# Response of the entropic prior: an electron gas with an RPA default

## Problem

**System.** The conduction electrons of a model wiring metal are treated as a uniform electron gas at zero temperature, with the free-electron mass $m_e$ and an assumed density parameter $r_s$ = 3. All numbers below belong to this model. The Fermi wave number is $k_F=(9\pi/4)^{1/3}/(r_sa_0)$, where $a_0$ is the Bohr radius, and the gas is probed at $q=2k_F$. Energies are measured in the recoil energy $E_q=\hbar^2q^2/2m_e$ = 22.3 eV, so that $u=\hbar\omega/E_q$. Imaginary time $\tau$ is measured in $\hbar/E_q$.

The spectrum $A(u)\ge 0$ is the dynamic structure factor per electron and per unit $u$. Its moments, and the correlation function that quantum Monte Carlo samples, are

$$M_k[A]=\int u^kA(u)\,du,\qquad G_A(\tau)=\int e^{-u\tau}A(u)\,du .$$

The zeroth moment is the static structure factor, and the f-sum rule reads $M_1=1$.

**Default.** Write the Lindhard function as $\chi_0=-N_Ff$, with $N_F$ the density of states at the Fermi level and $f=f_1+if_2$. For $q=2k_F$ and $0<u<2$,

$$f_1=\frac12+\frac u8\left[(2-u)\ln\frac{2-u}{u}-(2+u)\ln\frac{2+u}{u}\right],\qquad f_2=\frac{\pi}{8}u(2-u),$$

and $f_2=0$ for $u>2$. In the random-phase approximation (RPA) the dielectric function is $\varepsilon=1+\kappa f$, with $\kappa=1/(\pi k_Fa_0)$ = 0.498. With $\varphi=f/\varepsilon$, the default spectrum is

$$m(u)=\frac6\pi\,\mathrm{Im}\,\varphi=\frac{3u(2-u)}{4|\varepsilon|^2},\qquad 0<u<2. \tag{1}$$

For $u>2$ the Kramers–Kronig relation makes $f_1$ rise monotonically from $\tfrac12-\ln2$ towards zero. Since $\kappa(\ln 2-\tfrac12)<1$, the dielectric function has no zero there. There is thus no separate plasmon line, and $m=0$ outside $0<u<2$.

Moments written without an argument are those of $m$. Integration of (1) gives $M_0$ = 0.918 and $M_1=1$. The mean is $\bar u=M_1/M_0$ = 1.09, and the variance $\sigma^2=M_2/M_0-\bar u^2$ is 0.198.

**Counting model.** The interval $0<u<2$ is divided into $N$ = 10 equal cells, in which the default has the weights $m_i$. Quanta of weight $1/\alpha$ are placed independently, so that the count $n_i$ in cell $i$ is a Poisson variable of mean $\alpha m_i$ and the cell weight is $A_i=n_i/\alpha$. The assumed value of $\alpha$ is 2000. The cell $1<u<1+2/N$ is called the probe cell, and its default weight is $m_c$.

**Tasks.** Part 1 sets up the prior. In each later part one thing is changed from this baseline. Predict the sign of the effect by reasoning, then calculate its size.

1. Derive the prior density of the $A_i$, its maximum and its form near the maximum.
2. Multiply $\alpha$ by 4. Find the change in the width of the prior and in the pull of one data point on the estimate. The made-up reading $D$, taken at $\tau_0$ = 1, is $D=(1+d)\,G_m(\tau_0)$ with $d$ = 0.04. Its error is Gaussian, with a standard deviation $s$ equal to 0.02 times $G_m(\tau_0)$.
3. Cut every cell into two halves. Which fluctuations change?
4. Turn a deficit in the probe cell into a surplus of equal size. Which is more probable?
5. Impose the static structure factor $(1+\delta)M_0$, with $\delta$ = 0.03, and keep the f-sum rule. How do the spectrum and $G(\tau)$ respond?
6. Raise $r_s$ to the assumed value 4 at fixed $q/k_F$. How does the default move, and how does the new prior rate the old default?
7. Replace the RPA default by the maximum-entropy default that has the same $M_0$, $M_1$ and $M_2$.

## Solution

### 1. The prior

Independence makes the probability of a set of counts a product:

$$P(\{n_i\})=\prod_i e^{-\alpha m_i}\frac{(\alpha m_i)^{n_i}}{n_i!}.$$

Stirling's formula for $n\ge1$ is $\ln n!=n\ln n-n+\tfrac12\ln(2\pi n)+\theta_n$, with $0<\theta_n<1/(12n)$. With $n_i=\alpha A_i$, the logarithm of one factor becomes

$$\alpha\left[A_i-m_i-A_i\ln\frac{A_i}{m_i}\right]-\frac12\ln(2\pi\alpha A_i)-\theta_{n_i}.$$

The allowed values of $A_i$ are $1/\alpha$ apart, so passing to a density multiplies each factor by $\alpha$. Under the premise $\alpha A_i\gg1$ we drop the $\theta_{n_i}$ and obtain

$$P(A\mid\alpha,m)=e^{\alpha S}\prod_i\sqrt{\frac{\alpha}{2\pi A_i}},\qquad S=\sum_i\left[A_i-m_i-A_i\ln\frac{A_i}{m_i}\right]. \tag{2}$$

The error in $\ln P$ is less than $\sum_i1/(12\alpha A_i)$, which is 0.0069 for the baseline at $A=m$.

The derivatives of the entropy $S$ are

$$\frac{\partial S}{\partial A_i}=-\ln\frac{A_i}{m_i},\qquad \frac{\partial^2S}{\partial A_i\,\partial A_j}=-\frac{\delta_{ij}}{A_i}.$$

Hence $S$ is strictly concave, has its maximum $S=0$ at $A=m$, and is negative elsewhere. We call $C=-\alpha S\ge0$ the **cost** of a spectrum. With $A_i=m_i(1+\eta_i)$,

$$C=\alpha\sum_i m_i\left[(1+\eta_i)\ln(1+\eta_i)-\eta_i\right]=\alpha\sum_i m_i\left[\frac{\eta_i^2}{2}-\frac{\eta_i^3}{6}+\dots\right]. \tag{3}$$

For $|\eta_i|\ll1$ this gives

$$S\simeq-\sum_i\frac{(A_i-m_i)^2}{2m_i}. \tag{4}$$

The corresponding Gaussian has the variance $m_i/\alpha$, equal to the Poisson variance of $n_i/\alpha$. The relative width of a cell is therefore $1/\sqrt{\alpha m_i}$. The probe cell has $m_c$ = 0.138 and holds on average $\mu=\alpha m_c$ = 276 quanta.

Two limiting cases follow from the Poisson law directly. An empty cell has the probability $e^{-\alpha m_i}$, which agrees with its factor in $e^{\alpha S}$ if $0\ln0=0$. A cell with $m_i=0$ receives no quanta, so positive weight there has infinite cost.

**Convention for estimates.** Since $dA_i/\sqrt{A_i}=2\,d\sqrt{A_i}$, the density in the variables $\sqrt{A_i}$ is proportional to $e^{\alpha S}$. An estimate is defined as a maximum in these variables. For estimates and for costs of whole spectra we use the integral form $S=\int[A-m-A\ln(A/m)]\,du$.

### 2. Four times as many quanta

**Reasoning.** The mean count is multiplied by 4 and its standard deviation by 2, while each quantum weighs a quarter as much. The mean spectrum is unchanged and every width is halved. A narrower prior yields less to a data point, so the estimate must retreat towards the default.

**Calculation.** The relative width of the probe cell falls from 6.01 % to 3.01 %. Since $S$ does not contain $\alpha$, the cost of any fixed spectrum is multiplied by 4.

By Bayes' theorem the estimate maximises the concave functional

$$\alpha S-\frac{[G_A(\tau_0)-D]^2}{2s^2}.$$

Setting its variation to zero gives

$$A(u)=m(u)\exp\left(\lambda e^{-u\tau_0}\right),\qquad \lambda=\frac{D-G_A(\tau_0)}{\alpha s^2}. \tag{5}$$

To first order in $\lambda$, the first relation gives $G_A(\tau_0)-G_m(\tau_0)=\lambda G_m(2\tau_0)$. Insert this into the second and solve for $\lambda$. The fraction of the discrepancy that the estimate follows is then

$$w=\frac{G_A(\tau_0)-G_m(\tau_0)}{D-G_m(\tau_0)}\simeq\frac{G_m(2\tau_0)}{G_m(2\tau_0)+\alpha s^2}. \tag{6}$$

Multiplying $\alpha$ by 4 turns $w$ into $w/(4-3w)$, which is smaller for $0<w<1$.

Here $G_m(\tau_0)$ = 0.341 and $G_m(2\tau_0)$ = 0.154. Equation (6) predicts that $w$ falls from 0.623 to 0.293. Solving (5) without expansion gives 0.627 and 0.294. In (5), $\alpha$ and $s$ occur in the combination $\alpha s^2$, so quadrupling $\alpha$ has the same effect on the estimate as doubling the error bar.

### 3. Cells of half the width

**Reasoning.** Where the default varies little across a cell, as in the probe cell, each half holds about half the quanta, so its relative width should grow by about $\sqrt2$. A sum of independent Poisson variables is a Poisson variable with the summed mean. The weight of each original cell therefore keeps its distribution, and so does the total weight. Refinement at fixed $\alpha$ adds fluctuations inside the old cells and leaves those between them unchanged.

**Calculation.** The lower and upper halves of the probe cell have the default weights $m_L$ = 0.0680 and $m_R$ = 0.0702. Their relative widths exceed that of the whole cell by the factors $\sqrt{m_c/m_L}$ = 1.43 and $\sqrt{m_c/m_R}$ = 1.40. The total weight has the relative width $1/\sqrt{\alpha M_0}$ = 2.33 % on both grids.

In the quadratic form (4), each cell contributes $\alpha\langle(A_i-m_i)^2\rangle/2m_i=\tfrac12$ to the mean cost. The mean cost of a spectrum drawn from the prior thus doubles, from $N/2$ to $N$. This step needs many quanta in each half as well; the half-cell next to $u=0$ holds 9.3 on average.

For a fixed spectrum, the convexity of $x\ln x$ gives

$$A_L\ln\frac{A_L}{m_L}+A_R\ln\frac{A_R}{m_R}\ \ge\ (A_L+A_R)\ln\frac{A_L+A_R}{m_c},$$

with equality when $A_L/m_L=A_R/m_R$. Refinement therefore cannot lower the cost. As an example, add the fraction 0.2 of $m_c$ to the probe cell. Shared in proportion to the default, this surplus costs 5.19 on either grid, by (3). Placed entirely in the lower half, it costs 9.96 on the fine grid.

### 4. Surplus in place of deficit

**Reasoning.** The quadratic form (4) is even in the deviation, so the answer lies in the terms that it omits. The cubic term of (3) makes a surplus cheaper than a deficit. The prefactor $A_i^{-1/2}$ in (2) favours the deficit. The logarithm of the prefactor is linear in a small deviation, whereas the asymmetry of the cost is cubic. The deficit should win for small deviations and the surplus for larger ones.

**Calculation.** Let $R$ be the density (2) at $A_c=m_c(1+\eta)$ divided by that at $A_c=m_c(1-\eta)$, with the other cells fixed, $0<\eta<1$ and $\mu(1-\eta)\gg1$. Then

$$\ln R=\mu\left[2\eta+(1-\eta)\ln(1-\eta)-(1+\eta)\ln(1+\eta)\right]-\frac12\ln\frac{1+\eta}{1-\eta}. \tag{7}$$

Keeping the leading power of $\eta$ in each of the two terms gives

$$\ln R\simeq\frac{\mu\eta^3}{3}-\eta .$$

The sign changes at $\eta\simeq\sqrt{3/\mu}$, that is, at $\sqrt3$ standard deviations. For the probe cell this estimate is 0.104, and the root of (7) is 0.104.

At $\eta$ = 0.05, equation (7) gives $R$ = 0.962, so the deficit is more probable. At $\eta$ = 0.2 the surplus costs 5.19 and the deficit 5.94, on either side of the quadratic value 5.53. With the prefactor included, $R$ = 1.72, so the surplus is more probable.

### 5. More weight at a fixed f-sum

**Reasoning.** Maximising $S$ with Lagrange multipliers for $M_0[A]$ and $M_1[A]$ gives

$$A(u)=m(u)\,e^{a-bu}. \tag{8}$$

The mean of $A$ has to fall from $\bar u$ to $\bar u/(1+\delta)$. The derivative of this mean with respect to $b$ is minus the variance of $A$, so $b>0$. Since $\int u(A-m)\,du=0$, the difference $A-m$ changes sign at a point $u_*=a/b$ inside the continuum. It is positive below $u_*$ and negative above.

This fixes the sign of the change in $G$. The function $p(u)=e^{-u\tau}/u$ decreases for every $\tau\ge0$, and the f-sum rule allows a constant to be subtracted from it:

$$G_A(\tau)-G_m(\tau)=\int u\,(A-m)\,[p(u)-p(u_*)]\,du>0 .$$

The inequality holds because $A-m$ and the bracket have the same sign at each $u$. The correlation function rises at every imaginary time.

**Calculation.** To first order in $a$ and $b$ the two constraints are

$$a-b\bar u=\delta,\qquad a\bar u-b(\bar u^2+\sigma^2)=0 .$$

They give $b=\delta\bar u/\sigma^2$ and

$$\frac{A-m}{m}\simeq\delta\left[1-\frac{\bar u\,(u-\bar u)}{\sigma^2}\right],\qquad u_*\simeq\bar u+\frac{\sigma^2}{\bar u}. \tag{9}$$

Insert (9) into (4). The cross term integrates to zero, which leaves

$$C\simeq\frac{\alpha M_0\delta^2}{2}\left(1+\frac{\bar u^2}{\sigma^2}\right).$$

A uniform rescaling of $m$, which ignores the f-sum rule, would cost $\alpha M_0\delta^2/2$ to this order. The sum rule multiplies that cost by 7.00.

Integrating (9) with the weight $m\,e^{-u\tau_0}$ gives

$$\frac{G_A(\tau_0)-G_m(\tau_0)}{G_m(\tau_0)}\simeq\delta\left[1+\frac{\bar u\,(\bar u-u_0)}{\sigma^2}\right],$$

where $u_0$ = 0.889 is the mean of $u$ under that weight. As $u_0<\bar u$, the relative rise of $G$ exceeds $\delta$. The table compares these predictions with the numerical solution of the constraints for (8), whose cost is $C=\alpha[a(1+\delta)M_0-b-\delta M_0]$.

| Quantity | Leading order in $\delta$ | From (8) |
|---|---|---|
| Tilt $b$ | 0.165 | 0.159 |
| Crossing point $u_*$ | 1.27 | 1.26 |
| Cost $C$ | 5.78 | 5.61 |
| Rise of $G(\tau_0)$ in % | 6.32 | 6.35 |

### 6. A lower density

**Reasoning.** In reduced units the density enters (1) through $\kappa\propto r_s$. The coupling rises by $\Delta\kappa$ = 0.166 to 0.663, and the condition for the absence of a plasmon line still holds. Differentiating (1) gives

$$\frac{\partial\ln m}{\partial\kappa}=-2\,\mathrm{Re}\,\varphi . \tag{10}$$

At the lower edge of the continuum $f=\tfrac12$, so $\varphi>0$ and the default loses weight nearby. At the upper edge $f=\tfrac12-\ln2<0$ and $\varepsilon>0$, so the default gains weight there.

For the net effect, use the Kramers–Kronig relation at imaginary frequency,

$$\varphi(iy)=\frac2\pi\int_0^2\frac{u\,\mathrm{Im}\,\varphi(u)}{u^2+y^2}\,du ,$$

which shows that $\varphi(iy)$ is real. Integrate over $y>0$, and then use $\partial\varphi/\partial\kappa=-\varphi^2$:

$$M_0=\frac6\pi\int_0^\infty\varphi(iy)\,dy,\qquad \frac{dM_0}{d\kappa}=-\frac6\pi\int_0^\infty\varphi(iy)^2\,dy<0 . \tag{11}$$

The static structure factor falls. Since $M_1=1$ at both densities, the reduced mean $\bar u$ rises.

**Calculation.** The same Kramers–Kronig relation applied to $f$ gives

$$f(iy)=\frac12-\frac y2\arctan\frac2y+\frac{y^2}{8}\ln\left(1+\frac4{y^2}\right).$$

With this, (11) yields a slope of −0.144 and predicts a drop in $M_0$ of 0.0239. Direct integration of the new default $m'$ gives a drop of 0.0230, to 0.895. The reduced mean rises from 1.09 to 1.12. The unit $E_q$ scales as $r_s^{-2}$, however, and the mean excitation energy $\bar uE_q$ falls from 24.3 eV to 14.0 eV.

The prior is now centred on $m'$. Compare the two defaults as functions of $u$ at the same $\alpha$. By (4) and (10), the old default has the cost

$$C\simeq2\alpha(\Delta\kappa)^2\int_0^2 m\,(\mathrm{Re}\,\varphi)^2\,du .$$

To this order the cost is the same for a rise and for a fall of $r_s$ by equal amounts. Its value is 4.46, and the unexpanded entropy gives 4.33.

### 7. Three moments in place of the RPA shape

**Reasoning.** Take a constant reference density on the whole real $u$ axis. The terms of $S$ other than $-\int A\ln A\,du$ are then independent of $A$ or fixed by $M_0$. With multipliers for the three moments, stationarity makes $\ln A$ a quadratic polynomial in $u$. Matching the moments gives the Gaussian default

$$g(u)=\frac{M_0}{\sqrt{2\pi\sigma^2}}\exp\left[-\frac{(u-\bar u)^2}{2\sigma^2}\right]. \tag{12}$$

The RPA spectrum had zero cost as its own default. It differs from $g$, so its cost must now be positive. Regions that the RPA default excluded now receive quanta.

**Calculation.** The terms linear in $m$ and $g$ cancel in $S$, because the total weights agree. Since $\ln g$ is quadratic and the three moments agree, $\int m\ln g\,du=\int g\ln g\,du$. The cost of the RPA spectrum is therefore

$$C=\alpha\int_0^2 m\ln\frac mg\,du=\alpha M_0\,(h_g-h_m),$$

where

$$h_g=\frac12\ln(2\pi e\sigma^2),\qquad h_m=-\int_0^2\frac{m}{M_0}\ln\frac{m}{M_0}\,du .$$

A first estimate comes from $\kappa=0$. There (1) is a parabola with $M_0=1$, $\sigma^2=\tfrac15$ and $h_m=\tfrac53-\ln3$, so that $h_g-h_m$ = 0.0462 and $C$ = 92.3. At the baseline coupling, $h_g-h_m$ = 0.0519 and $C$ = 95.2.

The Gaussian puts the fraction $\tfrac12\mathrm{erfc}(\bar u/\sqrt{2\sigma^2})$ = 0.71 % of its weight at $u<0$, and the fraction $\tfrac12\mathrm{erfc}[(2-\bar u)/\sqrt{2\sigma^2}]$ = 2.0 % at $u>2$. The exchange of roles is therefore not symmetric: $m$ has a finite cost under the default $g$, while $g$ has an infinite cost under the default $m$.

The plot below compares $g$ with the RPA default $m$ at $r_s$ = 3, the tilted spectrum $A$ of (8) for $\delta$ = 0.03, and the default $m'$ at $r_s$ = 4. The tilt moves weight towards low $u$ and the lower density moves it towards the upper edge, but both spectra stay inside $0<u<2$. Only the Gaussian has tails beyond the two edges, although it shares $M_0$, $M_1$ and $M_2$ with $m$.

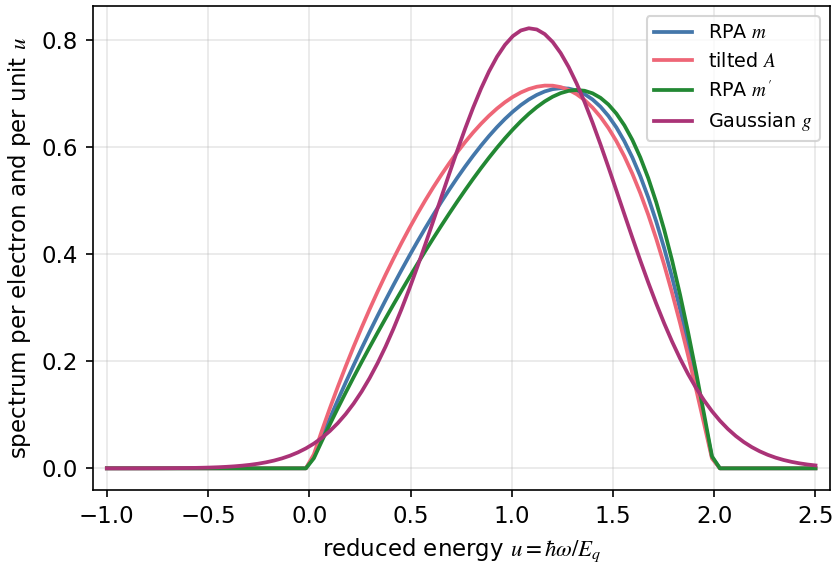

The weight at negative $u$ changes the behaviour at long times. From (12),

$$G_g(\tau)=M_0\exp\left(-\bar u\tau+\tfrac12\sigma^2\tau^2\right).$$

This agrees with $G_m$ through order $\tau^2$, but it has a minimum at $\tau=\bar u/\sigma^2$ = 5.51 and grows thereafter. A zero-temperature spectrum vanishes for $u<0$, so its $G$ decreases at all $\tau$. To respect this, the variation must be restricted to $u\ge0$. The stationary form is then the exponential of a quadratic cut off at $u=0$, with its three coefficients refitted to the moments.

### Answers

| Change | Quantity | Before | After |
|---|---|---|---|
| $\alpha\to4\alpha$ | Relative width of the probe cell in % | 6.01 | 3.01 |
| $\alpha\to4\alpha$ | Fraction $w$ of the discrepancy followed | 0.627 | 0.294 |
| Cells halved | Mean cost in the quadratic form | $N/2$ | $N$ |
| Deficit to surplus, $\eta$ = 0.2 | Cost | 5.94 | 5.19 |
| Weight raised at fixed f-sum | $G(\tau_0)$ | 0.341 | 0.363 |
| $r_s$ raised | Static structure factor of the default | 0.918 | 0.895 |
| RPA default to Gaussian | Cost of the RPA spectrum | 0 | 95.2 |